You read the dashed curve as the blue one moved down by about 7 eV, the drop you measured at quarter filling. Try that same drop at $n=0.5$: the blue curve is so low there that you would end up with a negative band width. What the two curves share is a ratio. Divide blue by dashed at a crest, then at the central dip, and you get about 2.5 both times, which is $1.76/0.70$.

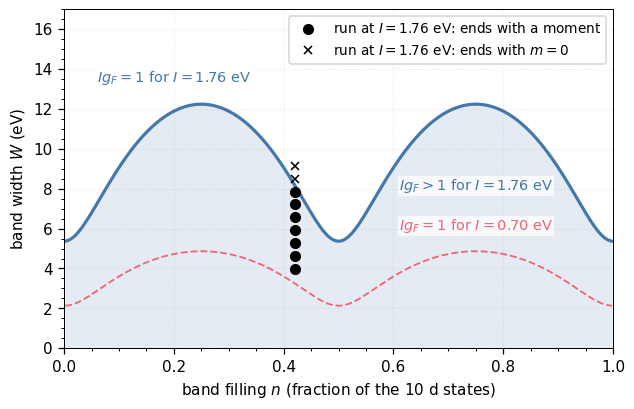

This is a zero-temperature Stoner model with a two-peaked model d band, not a particular metal. Here $I$ is the exchange parameter and $g_F$ the nonmagnetic density of states at the Fermi level, per spin. Widening the band at fixed filling stretches its energy axis without changing its shape, so $g_F\propto 1/W$. The boundary $I g_F=1$ therefore sits at a width

$$W_c(n)\propto I .$$

The scaling goes further than the boundary. A moment $m$ (in $\mu_B$) splits the bands by $Im$, and only the ratio of that splitting to $W$ matters. At fixed $n$, every step of a self-consistent run thus depends on $W/I$ alone. The runs shown all start from $m=0.75$; for the same start, you can reuse the black symbols at another $I$ by converting your width to

$$W_{\rm eq}=W\,\frac{1.76\ \text{eV}}{I}.$$

Take a new case: $n=0.42$, $I=1.20$ eV, $W=6.0$ eV. Then $W_{\rm eq}=8.8$ eV. Find that height in the column of symbols: the runs just above and just below it agree, and yours ends as they do. This tells you the fate of a small starting moment; a large one can hold itself up at this width. Now narrow the band to 5.0 eV. You land at 7.3 eV, and the neighbouring symbols give the opposite verdict.

To find where the nonmagnetic state becomes unstable to a small moment, read where the blue curve cuts the column and multiply by $1.20/1.76$. You should get about 5.6 eV. The same factor rescales the whole blue curve, dips and crests alike, to $I=1.20$ eV.

The calculation behind this took 0.08 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
